\section*{The hierarchy of damping functions for smeared multipoles}

\subsection*{Conventions and claim}

\textbf{Lecturer.} Place site A at the origin and site B at $\mathbf R$, with $R=|\mathbf R|>0$ and $\mathbf u=\mathbf R/R$. Each site carries a rigid spherical cloud $s(r)$ of unit integral, and its multipoles are derivatives of that cloud. About its own centre a site has the charge density
\begin{equation}
\left(q-\mu_\alpha\partial_\alpha+\tfrac13\Theta_{\alpha\beta}\partial_\alpha\partial_\beta\right)s(r).
\label{site}
\end{equation}
Greek indices are Cartesian and are summed when repeated. Here $q$ is the charge, $\mu_\alpha$ the dipole, and $\Theta_{\alpha\beta}$ the traceless quadrupole, the moment of $(3r_\alpha r_\beta-r^2\delta_{\alpha\beta})/2$. We set $4\pi\varepsilon_0=1$ in the formulas. Integration by parts moves the derivatives onto the Coulomb kernel, and the energy of the pair becomes
\begin{equation}
U=\left(q^A-\mu^A_\alpha\partial_\alpha+\tfrac13\Theta^A_{\alpha\beta}\partial_\alpha\partial_\beta\right)
\left(q^B+\mu^B_\gamma\partial_\gamma+\tfrac13\Theta^B_{\gamma\lambda}\partial_\gamma\partial_\lambda\right)T,
\label{energy}
\end{equation}
where the derivatives now act on $\mathbf R$ and
\begin{equation}
T(R)=\int\frac{\rho(r)}{|\mathbf R-\mathbf r|}\,d^3r\equiv\frac{f_1(R)}{R}.
\label{T}
\end{equation}

\textbf{Student.} You started with two clouds, and that integral contains one. Where did the other go?

\textbf{Lecturer.} The kernel depends on the difference of the positions within the two clouds. Integrating at fixed difference gives the convolution $\rho=s_A*s_B$, again spherical and of unit integral. If B is a point, $\rho=s_A$, and $T$ is the energy of a unit point charge in the cloud of A.

\textbf{Student.} Then $f_1$ describes the smearing. Why not multiply each point-multipole interaction by $f_1$?

\textbf{Lecturer.} Because the derivatives in \eqref{energy} act on $f_1$ too. Write $T_{\alpha\beta\dots}=\partial_\alpha\partial_\beta\cdots T$. The claim is
\begin{equation}
\begin{aligned}
T_\alpha&=-f_3\,u_\alpha/R^2,\\
T_{\alpha\beta}&=(3f_5\,u_\alpha u_\beta-f_3\,\delta_{\alpha\beta})/R^3,\\
T_{\alpha\beta\gamma}&=(-15f_7\,u_\alpha u_\beta u_\gamma+3f_5\,[u\delta])/R^4,\\
T_{\alpha\beta\gamma\lambda}&=(105f_9\,u_\alpha u_\beta u_\gamma u_\lambda-15f_7\,[uu\delta]+3f_5\,[\delta\delta])/R^5.
\end{aligned}
\label{tensors}
\end{equation}
A bracket is the sum over the distinct placements of the indices: three for $[u\delta]$, six for $[uu\delta]$ and three for $[\delta\delta]$. With a prime for $d/dR$, the damping functions obey
\begin{equation}
f_{2n+3}=f_{2n+1}-\frac{R\,f_{2n+1}'}{2n+1},\qquad n=0,1,2,\dots,
\label{rec}
\end{equation}
so that $f_3=f_1-Rf_1'$ and $f_5=f_3-Rf_3'/3$. The dipole tensor $T_{\alpha\beta}$ has the trace
\begin{equation}
T_{\alpha\alpha}=-4\pi\rho(R).
\label{trace}
\end{equation}
We derive these statements twice and evaluate the functions for an exponential and a Gaussian cloud,
\begin{equation}
\rho_a(r)=\frac{a^3}{8\pi}e^{-ar},\qquad
g_b(r)=\frac{b^3}{\pi^{3/2}}e^{-b^2r^2},
\end{equation}
with $a,b>0$ and the reduced distances $x=aR$ and $z=bR$.

\subsection*{First derivation: radial differentiation and the shell theorem}

\textbf{Lecturer.} For a function $D$ of the distance, the chain rule gives $\partial_\alpha D=R_\alpha D'/R$. Define therefore
\begin{equation}
D_0=T,\qquad D_{n+1}=-\frac{D_n'}{R},
\qquad\text{so that}\qquad
\partial_\alpha D_n=-R_\alpha D_{n+1}.
\end{equation}
Together with $\partial_\alpha R_\beta=\delta_{\alpha\beta}$, this yields $T_\alpha=-D_1R_\alpha$ and $T_{\alpha\beta}=D_2R_\alpha R_\beta-D_1\delta_{\alpha\beta}$.

\textbf{Student.} Two ranks do not establish a pattern. Why should no new kind of term appear later?

\textbf{Lecturer.} A further derivative has two things to act on. On $D_n$ it raises $n$ by one, changes the sign and attaches the new index to a new factor of $\mathbf R$. On a factor of $\mathbf R$ it pairs the new index with an old one in a Kronecker delta. In any placement of the enlarged set of indices, the new index is either unpaired or paired with one definite old index, so each placement arises once. By induction the tensor of rank $l$ is
\begin{equation}
T^{(l)}=\sum_{j=0}^{\lfloor l/2\rfloor}(-1)^{l-j}D_{l-j}\,[\mathbf R^{\,l-2j}\delta^{\,j}].
\label{general}
\end{equation}
For two points $D_0=1/R$, and hence $D_n=(2n-1)!!/R^{2n+1}$, with $(-1)!!=1$. Define the damping function as the ratio of the smeared value to this one:
\begin{equation}
D_n=\frac{(2n-1)!!\,f_{2n+1}}{R^{2n+1}}.
\label{def}
\end{equation}
Inserting \eqref{def} into \eqref{general} gives \eqref{tensors}. One more radial derivative gives
\begin{equation}
D_{n+1}=\frac{(2n-1)!!}{R^{2n+3}}\left[(2n+1)f_{2n+1}-Rf_{2n+1}'\right].
\end{equation}
By \eqref{def} the left side is $(2n+1)!!\,f_{2n+3}/R^{2n+3}$, and division by this prefactor proves \eqref{rec}.

\textbf{Student.} That is calculus on an arbitrary function. Nothing in it mentions charge, so how can it produce the density in \eqref{trace}?

\textbf{Lecturer.} The density enters through the shell theorem. A shell inside $R$ acts as a point charge at the centre, and a shell of radius $r>R$ contributes its charge divided by $r$. Thus
\begin{equation}
f_1=Q(R)+4\pi R\int_R^\infty\rho\,r\,dr,\qquad
Q(R)=4\pi\int_0^R\rho\,r^2\,dr.
\label{shell}
\end{equation}
On differentiation the two terms $\pm4\pi R^2\rho(R)$ from the limits cancel, leaving $f_1'=4\pi\int_R^\infty\rho\,r\,dr$. The recursion then gives
\begin{equation}
f_3=Q(R),\qquad f_5=Q(R)-\frac{4\pi}{3}R^3\rho(R).
\label{meaning}
\end{equation}
So $f_3$ is the enclosed fraction of the cloud, and the trace of the dipole tensor is
\begin{equation}
T_{\alpha\alpha}=\frac{3(f_5-f_3)}{R^3}=-4\pi\rho(R).
\end{equation}

\textbf{Student.} The point-dipole tensor is traceless for $R>0$. Should I not subtract this trace?

\textbf{Lecturer.} The trace is $\nabla^2T$, so \eqref{trace} is Poisson's equation, and subtracting it would change the field. The field of the dipole on A, averaged over the cloud of B, is $T_{\alpha\beta}\mu^A_\beta$. Since $u_\alpha u_\beta$ averages over directions to $\delta_{\alpha\beta}/3$, the directional average of that field is $-(4\pi/3)\rho(R)\mu^A_\alpha$. The trace integrates over space to $-4\pi$ whatever the width of the cloud. As the cloud shrinks, the trace therefore concentrates into a delta function at the origin.

\textbf{Student.} What do the two clouds give?

\textbf{Lecturer.} For the exponential cloud the two terms in \eqref{shell} are $1-(1+x+x^2/2)e^{-x}$ and $x(1+x)e^{-x}/2$. Their sum is $f_1$. Because $R\,d/dR=x\,d/dx$, the recursion gives
\begin{equation}
\begin{aligned}
f_1&=1-\left(1+\tfrac12x\right)e^{-x},\\
f_3&=1-\left(1+x+\tfrac12x^2\right)e^{-x},\\
f_5&=f_3-\tfrac16x^3e^{-x},\\
f_7&=f_5-\tfrac1{30}x^4e^{-x},\\
f_9&=f_7-\tfrac1{210}(x^4+x^5)e^{-x}.
\end{aligned}
\label{expo}
\end{equation}
The $x$-derivatives used in the four steps are $e^{-x}$ times $(1+x)/2$, $x^2/2$, $x^3/6$ and $(x^3+x^4)/30$. The trace is $-a^3e^{-x}/2$, which equals $-4\pi\rho_a(R)$.

For the Gaussian cloud the two terms in \eqref{shell} are $\operatorname{erf}z-2ze^{-z^2}/\sqrt\pi$ and $2ze^{-z^2}/\sqrt\pi$. Hence
\begin{equation}
f_1=\operatorname{erf}z,\qquad
f_{2n+3}=f_{2n+1}-\frac{z^{2n+1}e^{-z^2}}{\Gamma(n+\frac32)}.
\label{gauss}
\end{equation}
To prove the second formula, suppose $df_{2n+1}/dz=2z^{2n}e^{-z^2}/\Gamma(n+\frac12)$, which holds for $n=0$. The recursion then gives \eqref{gauss}, and differentiating \eqref{gauss} reproduces the supposition with $n+1$ in place of $n$.

\subsection*{Second derivation: Gaussian integrals and a generating function}

\textbf{Student.} Each function there comes from the one before, so an error in $f_1$ would pass through the whole list. Can you get any member directly, without the shell theorem or Poisson's equation?

\textbf{Lecturer.} Write the Coulomb kernel as a superposition of Gaussians,
\begin{equation}
\frac1{|\mathbf R-\mathbf r|}=\frac2{\sqrt\pi}\int_0^\infty e^{-\tau^2|\mathbf R-\mathbf r|^2}\,d\tau.
\end{equation}
Completing the square in each Cartesian coordinate gives
\begin{equation}
\int g_b(r)\,e^{-\tau^2|\mathbf R-\mathbf r|^2}d^3r=\frac{b^3\,e^{-t^2R^2}}{(b^2+\tau^2)^{3/2}},\qquad
\frac1{t^2}=\frac1{b^2}+\frac1{\tau^2}.
\label{conv}
\end{equation}
The prefactor of the exponential equals $dt/d\tau$, and $t$ runs from $0$ to $b$ as $\tau$ runs from $0$ to infinity. A Gaussian cloud thus cuts the superposition off at $t=b$. Now let the cloud be a mixture, $\rho=\int_0^\infty p(b)\,g_b\,db$, with $p\ge0$ and $\int_0^\infty p\,db=1$. Exchanging the order of the integrations gives
\begin{equation}
T=\frac2{\sqrt\pi}\int_0^\infty w(t)\,e^{-t^2R^2}dt,\qquad
w(t)=\int_t^\infty p(b)\,db.
\label{weight}
\end{equation}
The weight $w$ lies between $0$ and $1$ and does not increase with $t$. Two points correspond to $w=1$.

\textbf{Student.} You still have to differentiate that to get the tensors.

\textbf{Lecturer.} We can read them from a series instead. Displace B by $\mathbf d$, so that $|\mathbf R+\mathbf d|^2=R^2+2v$ with $v=\mathbf R\cdot\mathbf d+d^2/2$. Expanding $e^{-2t^2v}$ gives
\begin{equation}
T(|\mathbf R+\mathbf d|)=\sum_{n=0}^\infty\frac{(-v)^n}{n!}\,C_n,\qquad
C_n=\frac2{\sqrt\pi}\int_0^\infty w\,(2t^2)^ne^{-t^2R^2}dt.
\label{gen}
\end{equation}
For $2Rd+d^2<R^2$, the sum of the absolute values of the integrands is bounded by a constant times the integrable function $e^{-t^2(R^2-2Rd-d^2)}$. We may therefore integrate term by term and reorder. By the binomial theorem, the part of order $l$ in $\mathbf d$ is
\begin{equation}
\frac1{l!}\sum_{j=0}^{\lfloor l/2\rfloor}(-1)^{l-j}C_{l-j}\,
\frac{l!}{2^j\,j!\,(l-2j)!}\,(\mathbf R\cdot\mathbf d)^{l-2j}d^{2j}.
\end{equation}
The fraction inside the sum counts the ways of choosing $j$ unordered pairs from $l$ indices, which is the number of terms in $[\mathbf R^{\,l-2j}\delta^{\,j}]$. By Taylor's theorem the whole expression is $T^{(l)}$ contracted with $l$ factors of $\mathbf d$ and divided by $l!$. A symmetric tensor is fixed by this contraction, so we obtain \eqref{general} with $C_n$ as the radial coefficients.

For $w=1$ the integral is $C_n=2^n\Gamma(n+\frac12)/(\sqrt\pi R^{2n+1})=(2n-1)!!/R^{2n+1}$. Dividing by this value gives \eqref{tensors}, with each damping function as an integral of its own:
\begin{equation}
\begin{aligned}
f_{2n+1}&=\frac{2R^{2n+1}}{\Gamma(n+\frac12)}\int_0^\infty w(t)\,t^{2n}e^{-t^2R^2}dt\\
&=\frac1{\Gamma(n+\frac12)}\int_0^\infty w\!\left(\frac{\sqrt y}{R}\right)y^{n-1/2}e^{-y}\,dy,
\end{aligned}
\label{direct}
\end{equation}
where $y=t^2R^2$.

\textbf{Student.} Those integrals were defined separately. Why should they obey the recursion, and where is the trace?

\textbf{Lecturer.} Apply $R\,d/dR$ to the first form. The prefactor contributes $(2n+1)f_{2n+1}$. The exponential brings down $-2t^2R^2$, which contributes $-(2n+1)f_{2n+3}$ because $2\Gamma(n+\frac32)=(2n+1)\Gamma(n+\frac12)$. Hence $Rf_{2n+1}'=(2n+1)(f_{2n+1}-f_{2n+3})$, which is \eqref{rec}.

The trace is $R^2C_2-3C_1$. For a single Gaussian, $w$ is $1$ below $t=b$ and $0$ above, and the integrand is a total derivative:
\begin{equation}
\begin{aligned}
T_{\alpha\alpha}&=\frac2{\sqrt\pi}\int_0^b(4t^4R^2-6t^2)\,e^{-t^2R^2}dt\\
&=-\frac4{\sqrt\pi}\Big[t^3e^{-t^2R^2}\Big]_0^b=-4\pi g_b(R).
\end{aligned}
\end{equation}
Averaging with $p(b)$ proves \eqref{trace} for the mixture. The same step-shaped weight turns \eqref{direct} into
\begin{equation}
f_{2n+1}=\frac1{\Gamma(n+\frac12)}\int_0^{z^2}y^{n-1/2}e^{-y}\,dy.
\label{incomplete}
\end{equation}
This is $\operatorname{erf}z$ for $n=0$, and one integration by parts gives the step in \eqref{gauss}.

\textbf{Student.} The exponential cloud has a cusp at the origin, and Gaussians are smooth there. How can it be a mixture of them?

\textbf{Lecturer.} The mixture contains arbitrarily narrow Gaussians. Start from the Cauchy--Schl\"omilch integral
\begin{equation}
\frac2{\sqrt\pi}\int_0^\infty e^{-b^2r^2-a^2/(4b^2)}\,db=\frac{e^{-ar}}{r}.
\label{cs}
\end{equation}
Applying $-\partial/\partial a$ turns the right side into $e^{-ar}$ and inserts $a/(2b^2)$ on the left. Multiplying by $a^3/(8\pi)$ and comparing with $g_b$ identifies
\begin{equation}
p(b)=\frac{a^4}{8b^5}\,e^{-a^2/(4b^2)}.
\end{equation}
With $\sigma=a^2/(4b^2)$ we have $p\,|db|=\sigma e^{-\sigma}|d\sigma|$, so $p$ has unit integral and
\begin{equation}
w(t)=1-\left(1+\frac{a^2}{4t^2}\right)e^{-a^2/(4t^2)}.
\label{wexp}
\end{equation}
Since $a^2/(4t^2)=x^2/(4y)$, the second form of \eqref{direct} becomes
\begin{equation}
f_{2n+1}=1-\frac{L_n+\frac14x^2L_{n-1}}{\Gamma(n+\frac12)},\qquad
L_n=\int_0^\infty y^{n-1/2}e^{-y-x^2/(4y)}\,dy.
\end{equation}
Equation \eqref{cs} gives $L_0=\sqrt\pi\,e^{-x}$, and $dL_0/dx=-xL_{-1}/2$ gives $L_{-1}=2\sqrt\pi\,e^{-x}/x$. The function $y^{n+1/2}e^{-y-x^2/(4y)}$ vanishes at both ends of the range, so integrating its derivative yields $L_{n+1}=(n+\frac12)L_n+\frac14x^2L_{n-1}$. Thus
\begin{equation}
L_1=\tfrac12\sqrt\pi\,(1+x)e^{-x},\qquad
L_2=\tfrac14\sqrt\pi\,(3+3x+x^2)e^{-x}.
\end{equation}
The gamma functions for $n=0,1,2$ are $\sqrt\pi$, $\sqrt\pi/2$ and $3\sqrt\pi/4$, and therefore
\begin{equation}
\begin{aligned}
(1-f_1)e^x&=1+\tfrac12x,\\
(1-f_3)e^x&=1+x+\tfrac12x^2,\\
(1-f_5)e^x&=1+x+\tfrac13x^2+\tfrac16x^2(1+x).
\end{aligned}
\end{equation}
These are the first three lines of \eqref{expo}, obtained without differentiating any damping function.

\subsection*{A pair of model nitrogen molecules}

\textbf{Student.} For two quadrupoles you need $f_5$, $f_7$ and $f_9$. Would a single positive factor on the point-quadrupole energy not serve?

\textbf{Lecturer.} Test that on a model of N$_2$ with one Gaussian site per molecule. Neutrality and inversion symmetry give $q=0$ and $\mu_\alpha=0$. For a molecular axis along the unit vector $\mathbf c$, the quadrupole is $\Theta_{\alpha\beta}=\Theta(3c_\alpha c_\beta-\delta_{\alpha\beta})/2$. Let both clouds have the parameter $b_0$. By \eqref{conv} their convolution is $g_b$ with $b=b_0/\sqrt2$.

In \eqref{energy}, a delta joining two indices of the same traceless quadrupole gives zero. Four terms of $[uu\delta]$ and two of $[\delta\delta]$ survive:
\begin{equation}
\begin{aligned}
U=\frac1{9R^5}\big[&105f_9\,(\mathbf u\cdot\Theta^A\mathbf u)(\mathbf u\cdot\Theta^B\mathbf u)\\
&-60f_7\,\mathbf u\cdot\Theta^A\Theta^B\mathbf u+6f_5\operatorname{tr}(\Theta^A\Theta^B)\big].
\end{aligned}
\end{equation}
In the linear arrangement (L) both axes lie along $\mathbf u$. In the parallel (P) and crossed (X) arrangements both are perpendicular to $\mathbf u$, and are parallel or perpendicular to each other. In units of $\Theta^2$ the three contractions are $(1,1,\frac32)$ for L, $(\frac14,\frac14,\frac32)$ for P and $(\frac14,\frac14,-\frac34)$ for X. Hence
\begin{equation}
\begin{aligned}
U_L&=\Theta^2(35f_9-20f_7+3f_5)/(3R^5),\\
U_P&=\Theta^2(35f_9-20f_7+12f_5)/(12R^5),\\
U_X&=\Theta^2(35f_9-20f_7-6f_5)/(12R^5).
\end{aligned}
\label{pairs}
\end{equation}
Setting each damping function to $1$ gives the point values $6$, $9/4$ and $3/4$ times $\Theta^2/R^5$.

Assume the model parameters $b_0=1$~\AA$^{-1}$ and $\Theta=-1\,ea_0^2$, with $e$ the elementary charge and $a_0$ the Bohr radius. With the factor $1/(4\pi\varepsilon_0)$ restored, the model has the following damping functions and energies, the latter in meV.

\begin{center}
\begin{tabular}{cccccccc}
$R$ (\AA)&$f_5$&$f_7$&$f_9$&$U_L$&$U_P$&$U_X$&$U_X$ (point)\\
\hline
3&0.891&0.747&0.563&$11.50$&$5.98$&$-0.23$&$3.49$\\
4&0.993&0.975&0.933&$5.93$&$2.30$&$0.66$&$0.83$
\end{tabular}
\end{center}

\textbf{Student.} At 3~\AA\ the crossed energy is negative although all three damping functions are positive. Is that a sign error?

\textbf{Lecturer.} It follows from their different behaviour at short range. By \eqref{incomplete}, $f_{2n+1}$ begins as $z^{2n+1}/\Gamma(n+\frac32)$. As $R\to0$, the terms in $f_7$ and $f_9$ drop out of \eqref{pairs}, and
\begin{equation}
U_X\to-\frac{4\,\Theta^2b^5}{15\sqrt\pi}.
\end{equation}
At large $R$ the damping functions tend to $1$ and $U_X$ is positive, so it must change sign. In the model it passes through zero at $R=3.06$~\AA. No positive factor multiplying $3\Theta^2/(4R^5)$ can reproduce this.

The plot below shows the three energies \eqref{pairs} against $R$ for $b_0=1$~\AA$^{-1}$ and $\Theta=-1\,ea_0^2$, together with the point value of $U_X$. The two crossed energies agree at large separation, but as the molecules approach, the point value keeps rising while the smeared one passes through a maximum and turns negative below 3.06~\AA. The linear and parallel energies stay positive over the range shown.

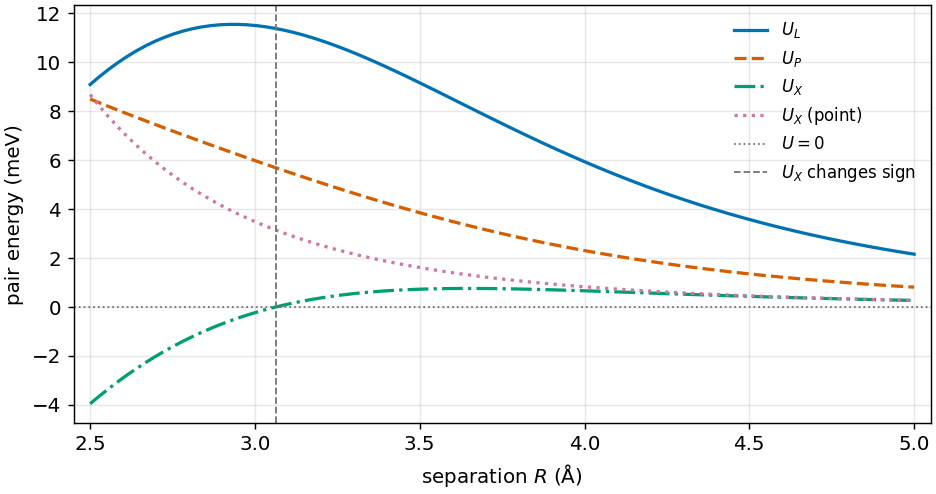

\subsection*{What each route assumes}

\textbf{Student.} The two routes end in the same formulas. Do they rest on the same premises?

\textbf{Lecturer.} They share \eqref{site} and \eqref{T}: Coulomb's law, rigid spherical clouds, and one cloud for all the ranks on a site. If the ranks have different clouds, linearity gives each pair of ranks its own $\rho$ and its own hierarchy.

Beyond that, the first route needs $T$ to be a function of the distance with $l$ continuous derivatives at the point considered, where $l$ is the rank. The tensors and the recursion then hold for any such $f_1$, even one chosen without a cloud in mind. The shell theorem enters in finding $f_1$ from $\rho$ and in identifying the trace. Since $f_1''=-4\pi R\rho$, the smoothness condition for $l\ge2$ is that $\rho$ have $l-2$ continuous derivatives there.

In the second route we assumed $\rho$ to be a mixture of Gaussians with nonnegative weights. Smoothness for $R>0$ then follows from the convergent series \eqref{gen}, and Poisson's equation comes out as a result. Such a mixture is positive everywhere and decreases outward, so this premise excludes a uniform ball or a hollow cloud.

\textbf{Student.} What does this stronger premise buy?

\textbf{Lecturer.} It orders the hierarchy. In the second form of \eqref{direct}, $f_{2n+1}$ is an average of $w(\sqrt y/R)$, which lies between $0$ and $1$ and does not decrease with $R$. Hence $f_{2n+1}'\ge0$, and the recursion gives
\begin{equation}
0\le f_{2n+3}\le f_{2n+1}\le1.
\end{equation}
The premises of the first route do not imply this. By \eqref{meaning}, $f_5$ is $4\pi R^3/3$ times the difference between the mean density inside $R$ and the density at $R$. It is negative if the density rises all the way from the centre to $R$.

\textbf{Student.} Both routes took $R>0$. Does smearing not make every tensor finite at contact?

\textbf{Lecturer.} That depends on the cloud. By \eqref{gen}, $C_n$ stays finite at $R=0$ when $\int_0^\infty w\,t^{2n}dt$ converges. For a Gaussian cloud $w$ vanishes beyond $b$, so all ranks are finite. For the exponential cloud \eqref{wexp} falls off as $a^4/(32t^4)$, and the integral diverges for $n\ge2$. The first route agrees: expanding \eqref{expo} shows that $f_5$, $f_7$ and $f_9$ begin as $x^4/24$, $x^4/120$ and $x^4/280$. With $f_3$ beginning as $x^3/6$, the dipole tensor of the exponential cloud tends to the finite value $-a^3\delta_{\alpha\beta}/6$, whereas its quadrupole energy $U_L$ diverges as $\Theta^2a^4/(36R)$.